## Appendix: Limits and scaling of cycle life set by lithium loss

### Premises and conventions

A graphite/NMC cell is modelled by its lithium inventory, expressed as charge. The positive electrode can exchange at most $Q_0$; graphite can hold $Q_0+Q_{ex}$, where $Q_{ex}$ is a reserve of cyclable lithium. Every parasitic electron consumes one cyclable lithium, and no other process reduces capacity. Each discharge ends when the positive electrode is full or the graphite is empty.

Let $\varepsilon$ be the lithium lost per cycle, as charge, divided by the charge passed on charging, and let $\eta=1-\varepsilon$. Without a reserve, discharge returns the fraction $\eta$, so the coulombic efficiency is $CE=\eta$. While a reserve lasts, it replaces the loss: charge and discharge both pass $Q_0$, and their ratio is 1 although $\varepsilon>0$.

End of life is $Q_N=fQ_0$, with $0<f<1$ and $\Lambda=\ln(1/f)$. The solution $N$ is treated as continuous; the first whole cycle at or below the threshold is $N$ rounded up.

### Dimensional analysis

For a steady parasitic current $I_p$ and cycle time $t$, the dimensional inputs are $Q_0$, $Q_{ex}$, $I_p$ and $t$. They contain two independent dimensions, charge and time, and therefore form two groups:

$$x=\frac{Q_{ex}}{Q_0},\qquad \varepsilon_0=\frac{I_p t}{Q_0}.$$

Hence $N=N(\varepsilon_0,x,f)$. Multiplying $Q_0$, $Q_{ex}$ and $I_p$ by one factor leaves the life unchanged.

### Constant loss fraction

With constant $\varepsilon$, the reserve falls by $\varepsilon Q_0$ per cycle and lasts $x/\varepsilon$ cycles, taken here as a whole number. Thereafter each cycle multiplies the capacity by $\eta$. Thus

$$N=\frac{x}{\varepsilon}+N_0,\qquad N_0=\frac{\ln f}{\ln(1-\varepsilon)}.$$

**Small and large loss.** Expanding the logarithm gives

$$N_0=\Lambda\left(\frac1\varepsilon-\frac12-\frac{\varepsilon}{12}+\dots\right).$$

The leading correction is a constant shift of $-\Lambda/2$ cycles. As $\eta\to0$ with $x=0$, $N_0=\Lambda/\ln(1/\eta)$ vanishes logarithmically. The crossover to a life below one cycle is at $\varepsilon=1-f$.

**Small and large reserve.** The two terms of $N$ are equal at

$$x_*=\varepsilon N_0=\Lambda\left(1-\frac{\varepsilon}{2}+\dots\right).$$

For $x\ll x_*$, $N=N_0(1+x/x_*)$; for $x\gg x_*$, $N=(x/\varepsilon)(1+x_*/x)$. To leading order, the reserve that doubles the life is independent of $\varepsilon$.

**Shallow and deep fade.** With $\delta=1-f\ll1$, $\Lambda=\delta+\delta^2/2+\dots$, so the fade starts linearly. As $f\to0$, $N_0$ diverges logarithmically. The crossover lies near $N_0=1/\varepsilon$, where the remaining fraction tends to $e^{-1}$ for small $\varepsilon$.

### What a steady parasitic current implies

**Fixed cycle time.** The loss per cycle is the constant charge $I_pt$. The fade after the reserve is linear, and

$$N_{lin}=\frac{x+1-f}{\varepsilon_0}.$$

The reserve and fade terms cross at $x=1-f$. Without a reserve, $1-CE=I_pt/Q_n$ rises as the capacity $Q_n$ available for charging falls. For small equal initial loss, $N_0/N_{lin}\to\Lambda/(1-f)$ at $x=0$.

**Fixed cell current.** Let charge and discharge both use current $I>I_p$, without rests or reserve, and set $r=I_p/I$. Graphite gains $(I-I_p)t_c$ on charging and loses $(I+I_p)t_d$ on discharging. Equating these gives

$$CE=\frac{t_d}{t_c}=\frac{1-r}{1+r},\qquad \varepsilon=\frac{2r}{1+r}.$$

This $\varepsilon$ is constant, so the fade is geometric:

$$N_0=\frac{\Lambda}{2\,\mathrm{artanh}\,r}=\frac{\Lambda}{2r}\left(1-\frac{r^2}{3}+\dots\right).$$

As $r\to1$, $N_0\to\Lambda/\ln[2/(1-r)]$. The one-cycle crossover is at $r=(1-f)/(1+f)$.

### Numbers for the graphite/NMC model

Take $CE$ = 99.98 percent, measured without a reserve, and the threshold $f$ = 0.8. Then $\varepsilon$ = 2.00 × 10⁻⁴, and $N_0$ = 1115.6 cycles. The leading form $\Lambda/\varepsilon$ gives 1115.7 cycles. The reserve crossover is $x_*$ = 0.223.

The plot below shows the life $N$ and its two terms against the reserve $x$, with $CE$ = 99.98 percent and $f$ = 0.8 held fixed. Well below $x_*$ the life stays close to $N_0$, and well above it the life approaches $x/\varepsilon$. At $x_*$ the two terms cross and the life is $2N_0$.

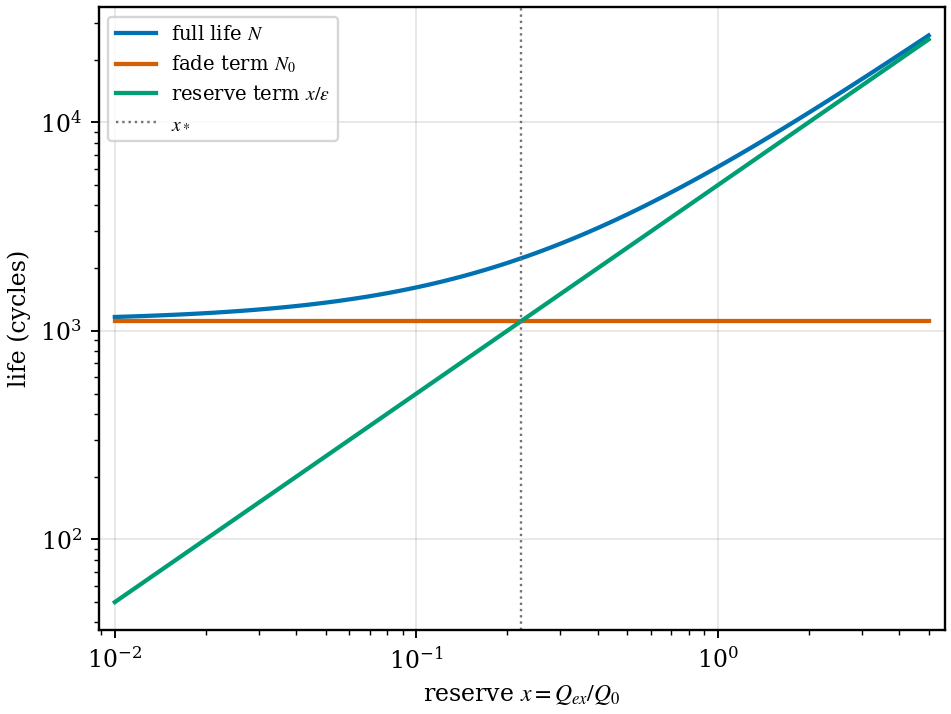

Assumed reserves of $x$ = 0.05 and 0.5, with the same $\varepsilon$ assumed, fall on opposite sides of this crossover:

| Reserve $x$ | Delay $x/\varepsilon$ (cycles) | Life $N$ (cycles) |
|---|---:|---:|
| 0 | 0 | 1115.6 |
| 0.05 | 250.0 | 1365.6 |
| 0.5 | 2500.0 | 3615.6 |

For an assumed capacity $Q_0$ = 10000 C and an assumed fixed cycle time of 10000 s, the initial loss corresponds to $I_p$ = 0.200 mA. If this current stays steady, the life without a reserve is 1000.0 cycles; the geometric law gives 1.12 times as many. At fixed cell current, the same initial $CE$ requires $r$ = 1.00 × 10⁻⁴.